\subsection*{Problem 1. The conserved polyad action}

\textbf{Lecturer.} Take a classical stretch $s$ and a bend $b$ with angular frequencies $\omega_s,\omega_b>0$, actions $I_j\ge0$ and angles $\theta_j$, obeying $\dot\theta_j=\partial H/\partial I_j$ and $\dot I_j=-\partial H/\partial\theta_j$. With constant coefficients and $k\neq0$, let
\begin{equation}\label{eq:H}
H=\omega_sI_s+\omega_bI_b+kI_b\sqrt{I_s}\cos\psi,\qquad \psi=\theta_s-2\theta_b .
\end{equation}
Find a conserved combination of the actions and reduce the motion to one degree of freedom.

\paragraph{Solution.}
\textbf{Student.} I object to the coupling. A potential should depend on coordinates.

\textbf{Lecturer.} Use the scaled coordinates $q_j=\sqrt{2I_j}\cos\theta_j$ and the cubic potential
\begin{equation}
Cq_sq_b^2=CI_b\sqrt{2I_s}\,\cos\theta_s\,(1+\cos2\theta_b).
\end{equation}
Its average over $\theta_b$ at fixed $\psi$ is the coupling in \eqref{eq:H}, with $k=C/\sqrt2$. The averaged Hamiltonian is our premise, and every result refers to it. Shifting $\theta_s$ by $\pi$ reverses the sign of $k$, so we take $k>0$; for a negative coupling, read $|k|$ and shift $\psi$ by $\pi$.

\textbf{Student.} Then Hamilton's equations give
\begin{equation}\label{eq:Idot}
\dot I_s=kI_b\sqrt{I_s}\sin\psi,\qquad \dot I_b=-2kI_b\sqrt{I_s}\sin\psi .
\end{equation}
The bend gains two units of action for each unit the stretch loses, so
\begin{equation}
P=2I_s+I_b
\end{equation}
is conserved.

\textbf{Lecturer.} The states with one value of $P$ form a polyad. Put $J=I_s$. Because $I_s\,d\theta_s+I_b\,d\theta_b=J\,d\psi+P\,d\theta_b$, the pairs $(\psi,J)$ and $(\theta_b,P)$ are canonical. With the detuning $\Delta=\omega_s-2\omega_b$,
\begin{equation}\label{eq:K}
H=\omega_bP+K,\qquad K=\Delta J+k(P-2J)\sqrt J\cos\psi ,
\end{equation}
where $0\le J\le P/2$. The reduced energy $K$ is conserved, $\dot J=-\partial K/\partial\psi$, and
\begin{equation}\label{eq:psidot}
\dot\psi=\frac{\partial K}{\partial J}=\Delta+k\,\frac{P-6J}{2\sqrt J}\cos\psi .
\end{equation}

\subsection*{Problem 2. Parametric instability of the pure stretch}

\textbf{Lecturer.} Decide when a small bend excitation grows on top of the pure stretch, $I_b=0$, and find its growth rate.

\paragraph{Solution.}
\textbf{Student.} At $I_b=0$ both derivatives in \eqref{eq:Idot} vanish, so nothing happens. Besides, $\theta_b$ is undefined there.

\textbf{Lecturer.} Your second point calls for other variables. The amplitudes $a=\sqrt{I_s}\,e^{-i\theta_s}$ and $b=\sqrt{I_b}\,e^{-i\theta_b}$ obey equations that are regular where either action vanishes:
\begin{equation}\label{eq:ab}
i\dot a=\omega_sa+\frac k2b^2,\qquad i\dot b=\omega_bb+kab^* .
\end{equation}
A pure bend cannot persist, since $b^2$ drives $a$ away from zero. A pure stretch does persist, as you say. But the term $kab^*$ is linear in the bend amplitude, with a coefficient that oscillates at $\omega_s$. This parametric drive vanishes at $b=0$ and can still amplify a small $b$.

\textbf{Student.} To first order in $b$ I can drop $b^2$ and choose the time origin so that $a=\sqrt{P/2}\,e^{-i\omega_st}$. That leaves a time-dependent coefficient.

\textbf{Lecturer.} Remove it with $b=z\,e^{-i\omega_st/2}$, and define $g=k\sqrt{P/2}$. Then $i\dot z=-\Delta z/2+gz^*$, or, with $z=X+iY$,
\begin{equation}\label{eq:XY}
\dot X=-\left(\frac\Delta2+g\right)Y,\qquad \dot Y=\left(\frac\Delta2-g\right)X .
\end{equation}
Hence $\ddot X=(g^2-\Delta^2/4)X$, and likewise for $Y$. For $|\Delta|>2g$ the solutions oscillate, at $|\Delta|=2g$ they are at most linear in time, and for $|\Delta|<2g$ they are exponentials.

\textbf{Student.} So the rate is $\sqrt{g^2-\Delta^2/4}$.

\textbf{Lecturer.} For the amplitude, yes. The action $I_b=X^2+Y^2$ grows at twice that rate. Unless the initial displacement lies along the decaying solution, the growing one takes over, and $I_b\propto e^{\lambda t}$ within the linearised equations, with
\begin{equation}\label{eq:lambda}
\lambda=\sqrt{4k^2I_s-\Delta^2}\qquad\text{for}\qquad|\Delta|<2k\sqrt{I_s}.
\end{equation}
Here $I_s=P/2$, so the pure stretch is exponentially unstable above a threshold:
\begin{equation}\label{eq:Pc}
P>P_c=\frac{\Delta^2}{2k^2},\qquad \lambda^2=2k^2(P-P_c).
\end{equation}

\subsection*{Problem 3. Beyond the linearisation}

\textbf{Lecturer.} Without linearising, bound the bend action below threshold, and follow its growth above threshold on the trajectory that has the energy of the pure stretch.

\paragraph{Solution.}
\textbf{Student.} I distrust both halves of Problem 2. The dropped term might destabilise the stretch below threshold, and an exponential cannot go on when $I_b\le P$.

\textbf{Lecturer.} Energy conservation settles both. The pure stretch has $K=\Delta P/2$, and \eqref{eq:K} gives
\begin{equation}\label{eq:diff}
K-\frac{\Delta P}2=I_b\left(k\sqrt{I_s}\cos\psi-\frac\Delta2\right).
\end{equation}
The left side is constant, and $k\sqrt{I_s}\le g$. For $P<P_c$ the magnitude of the bracket therefore lies between the positive numbers $|\Delta|/2-g$ and $|\Delta|/2+g$, so
\begin{equation}\label{eq:bound}
I_b(t)\le I_b(0)\,\frac{|\Delta|+2g}{|\Delta|-2g}.
\end{equation}
A sufficiently small bend action stays small for all time.

\textbf{Student.} And above threshold?

\textbf{Lecturer.} Now the bracket can vanish with $I_b>0$. The curve $k\sqrt{I_s}\cos\psi=\Delta/2$ is the separatrix, which has the energy of the pure stretch. Square the second equation of \eqref{eq:Idot}, eliminate $\psi$, and use $2I_s=P-I_b$:
\begin{equation}
\dot I_b^{\,2}=I_b^2\,(4k^2I_s-\Delta^2)=I_b^2\,(\lambda^2-2k^2I_b).
\end{equation}
With the maximum placed at $t=0$, the solution is
\begin{equation}\label{eq:sech}
I_b(t)=\frac{P-P_c}{\cosh^2(\lambda t/2)} .
\end{equation}

\textbf{Student.} That starts as $e^{\lambda t}$ and stops at $I_b=P-P_c$, where $I_s=P_c/2$. The stretch gives up the fraction $1-P_c/P$ of its action. But then it takes everything back!

\textbf{Lecturer.} It does, as $t\to\infty$. On this trajectory the instability produces a single excursion into the bend and a return.

\subsection*{Problem 4. Fixed points with both modes excited}

\textbf{Lecturer.} Find the fixed points of the reduced motion with $0<J<P/2$, and count them.

\paragraph{Solution.}
\textbf{Student.} From $\dot J=0$ I get $\psi=0$ or $\pi$. But how can a vibrating molecule sit at a fixed point?

\textbf{Lecturer.} The actions and the relative phase are fixed, while the angles advance with $\dot\theta_s=2\dot\theta_b$. Each such point is a phase-locked periodic orbit, with two stretch cycles per bend cycle. Treat both phases together through $u=\sqrt J\cos\psi=\pm\sqrt J$. Setting \eqref{eq:psidot} to zero gives
\begin{equation}\label{eq:u}
f(u)\equiv6ku^2-2\Delta u-kP=0,\qquad
u_\pm=\frac{\Delta\pm\sqrt{\Delta^2+6k^2P}}{6k}.
\end{equation}
The product of the roots is $-P/6$, so $u_+>0$ belongs to $\psi=0$ and $u_-<0$ to $\psi=\pi$.

\textbf{Student.} Both roots are real for every $P$. Then there are two orbits, and the threshold plays no part.

\textbf{Lecturer.} You have not imposed $u^2<P/2$. Since $f$ is an upward parabola with $f(0)<0$, a root lies inside this range precisely when $f$ is positive at the corresponding end. There
\begin{equation}
f\bigl(\pm\sqrt{P/2}\bigr)=\sqrt{2P}\,(2g\mp\Delta).
\end{equation}
Thus $u_+$ is allowed for $\Delta<2g$, and $u_-$ for $\Delta>-2g$. Below threshold one of them is allowed, and above threshold both are. For $\Delta\ne0$ the second orbit branches off the pure stretch at $P=P_c$, just where the stretch loses its stability.

\subsection*{Problem 5. Stability, energies and resonance}

\textbf{Lecturer.} Show that these orbits are stable in the reduced motion, find their energies, and specialise to $\Delta=0$.

\paragraph{Solution.}
\textbf{Student.} At either point the mixed derivative $K_{J\psi}$ vanishes, and
\begin{equation}
K_{JJ}=-\frac{k(P+6J)}{4u^3},\qquad K_{\psi\psi}=-k(P-2J)\,u .
\end{equation}
So $u_-$ is a minimum of $K$, but $u_+$ is a maximum. A maximum should be unstable.

\textbf{Lecturer.} The motion conserves $K$, so it follows level curves, and these close around a maximum as they do around a minimum. Small displacements obey $\delta\dot J=-K_{\psi\psi}\,\delta\psi$ and $\delta\dot\psi=K_{JJ}\,\delta J$. They oscillate at an angular frequency $\Omega$ given by
\begin{equation}\label{eq:Omega}
\Omega^2=K_{JJ}K_{\psi\psi}=\frac{k^2(P-2J)(P+6J)}{4J}>0 .
\end{equation}
Both orbits are stable. Their energies are
\begin{equation}
E_\pm=\omega_bP+G(u_\pm),\qquad G(u)=\Delta u^2+ku(P-2u^2).
\end{equation}

\textbf{Student.} Those are local extrema. Could other states of the polyad lie beyond them?

\textbf{Lecturer.} Take $P>P_c$. At each $J$, $K$ lies between $G(-\sqrt J)$ and $G(\sqrt J)$. Since $G'=-f$, the function $G$ falls from $\Delta P/2$ at $u=-\sqrt{P/2}$ to its minimum at $u_-$, rises to its maximum at $u_+$, and falls back to $\Delta P/2$ at $u=\sqrt{P/2}$. The stable orbits are therefore the bottom and top of the polyad, with the unstable stretch between them. Integrating $-f$ between its roots gives the width,
\begin{equation}\label{eq:width}
E_+-E_-=k(u_+-u_-)^3=\frac{(\Delta^2+6k^2P)^{3/2}}{27k^2}.
\end{equation}

\textbf{Student.} At resonance, $\Delta=0$, the roots are $u_\pm=\pm\sqrt{P/6}$, so
\begin{equation}\label{eq:res}
I_s=\frac P6,\qquad I_b=\frac{2P}3,\qquad
E_\pm=\omega_bP\pm k\,\frac{2P}3\sqrt{\frac P6}.
\end{equation}

\textbf{Lecturer.} Also $P_c=0$. The pure stretch is then unstable for every $P>0$, it transfers all its action on the separatrix, and \eqref{eq:lambda} and \eqref{eq:Omega} give $\lambda=\Omega=k\sqrt{2P}$.

\subsection*{Problem 6. A model for the C--H polyads of CHF$_3$}

\textbf{Lecturer.} Represent the C--H group of CHF$_3$ by a model with one stretch and two perpendicular bends of equal frequency. Write $\omega_j=2\pi c\tilde\nu_j$ and $k\sqrt\hbar=2\pi c\tilde\kappa$, where $c$ is the speed of light. Assume $\tilde\nu_s=3000$~cm$^{-1}$, $\tilde\nu_b=1400$~cm$^{-1}$ and $\tilde\kappa=60$~cm$^{-1}$; the results belong to this model and are not data on the molecule. Fix $P$ by the assumed semiclassical rule $I_s=\hbar(v_s+1/2)$, $I_b=\hbar(v_b+1)$, where $v_s$ counts stretch quanta and $v_b$ the quanta of both bends. Then
\begin{equation}
p\equiv P/\hbar=2(N+1),\qquad N=v_s+v_b/2 .
\end{equation}
Find the first integer $N$ with an unstable stretch, and describe the polyads $N=2,4,6$.

\paragraph{Solution.}
\textbf{Student.} We solved a problem with one bend, and now there are two.

\textbf{Lecturer.} Assume an axially symmetric coupling, so that $b^2$ in \eqref{eq:ab} becomes $b_x^2+b_y^2$. Each component obeys the same bend equation as $b$, so each has the threshold and rate already found. Moreover, $b_y=0$ persists in time. We take such planar motion, for which \eqref{eq:H} applies unchanged.

\textbf{Student.} The detuning is $\tilde\delta=\tilde\nu_s-2\tilde\nu_b=200$~cm$^{-1}$, larger than $\tilde\kappa$. I would expect no instability.

\textbf{Lecturer.} The detuning has to be compared with $\tilde\kappa\sqrt{2p}$, which increases with excitation. Equations \eqref{eq:Pc} and \eqref{eq:width} become
\begin{equation}
p_c=\frac{\tilde\delta^2}{2\tilde\kappa^2},\qquad
\lambda=2\pi c\sqrt{2\tilde\kappa^2p-\tilde\delta^2},\qquad
\frac{E_+-E_-}{hc}=\frac{(\tilde\delta^2+6\tilde\kappa^2p)^{3/2}}{27\tilde\kappa^2}.
\end{equation}
Here $p_c=5.56$. The polyad $N=1$, with $p=4$, lies below threshold, and by \eqref{eq:bound} its bend action cannot grow by more than a factor of 12.2. The first unstable one is $N=2$. With the stretch actions $I_s^\pm=u_\pm^2$ from \eqref{eq:u}, we obtain:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$N$ & $p$ & $1/\lambda$ (fs) & $1-P_c/P$ & $I_s^+/P$ & $I_s^-/P$ & $(E_+-E_-)/hc$ (cm$^{-1}$)\\
\hline
2 & 6 & 93.8 & 0.074 & 0.481 & 0.058 & 719\\
4 & 10 & 29.7 & 0.444 & 0.385 & 0.072 & 1333\\
6 & 14 & 21.5 & 0.603 & 0.340 & 0.082 & 2061\\
\hline
\end{tabular}
\end{center}

At $N=2$ the upper orbit is still close to the pure stretch, $I_s/P=1/2$, and less than a tenth of the stretch action is transferred on the separatrix. At $N=6$ more than half is transferred.

The excursion into the bend becomes taller and briefer as the polyad rises above threshold. The figure shows $I_b/P$ on the separatrix, from \eqref{eq:sech}, for $N=2,4,6$ at fixed $\tilde\delta=200$~cm$^{-1}$ and $\tilde\kappa=60$~cm$^{-1}$. Each curve peaks at $1-P_c/P$, and its tails approach the pure stretch exponentially, with a time constant $1/\lambda$ that falls from 93.8~fs at $N=2$ to 21.5~fs at $N=6$.

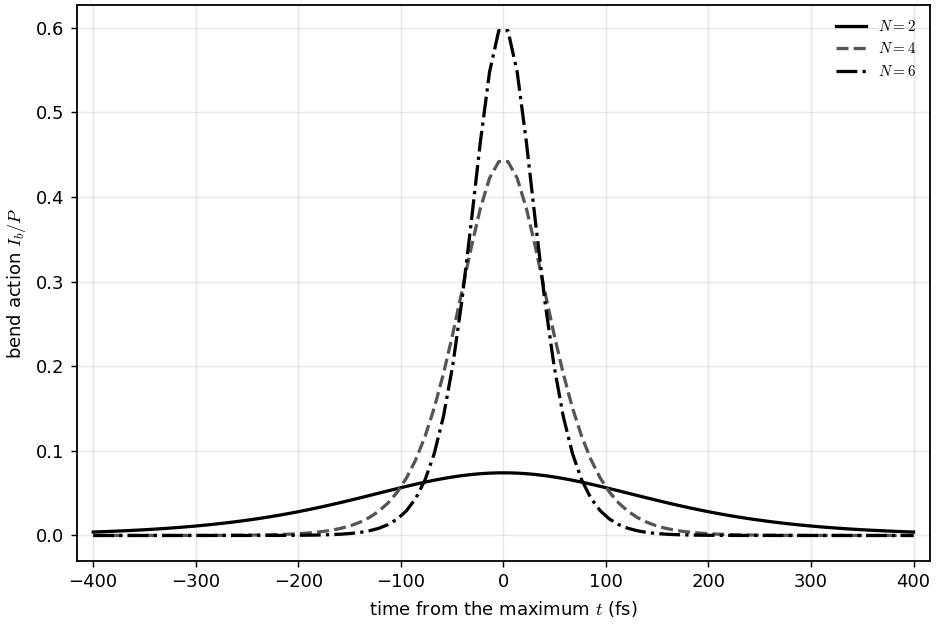

\textbf{Student.} But $1/\lambda$ cannot be the transfer time. Starting from $I_b=0$ takes forever.

\textbf{Lecturer.} The transfer time depends on the starting point. Start on the growing branch of the separatrix at the zero-point value $I_b=\hbar$. By \eqref{eq:sech}, the maximum is reached after
\begin{equation}
t_*=\frac2\lambda\,\mathrm{arcosh}\sqrt{p-p_c},
\end{equation}
provided $p-p_c>1$. For $N=6$ this gives $t_*=74.4$~fs.

\textbf{Student.} And if the model is tuned to resonance?

\textbf{Lecturer.} Set $\tilde\nu_b=\tilde\nu_s/2=1500$~cm$^{-1}$ and keep $\tilde\kappa$. For $N=6$ the growth time falls to $1/\lambda=16.7$~fs. By \eqref{eq:res}, both stable orbits have $I_s=P/6=2.33\,\hbar$, and their energies $E_\pm/hc$ lie 855~cm$^{-1}$ above and below that of the unstable pure stretch, which is 21000~cm$^{-1}$ above the classical state of rest.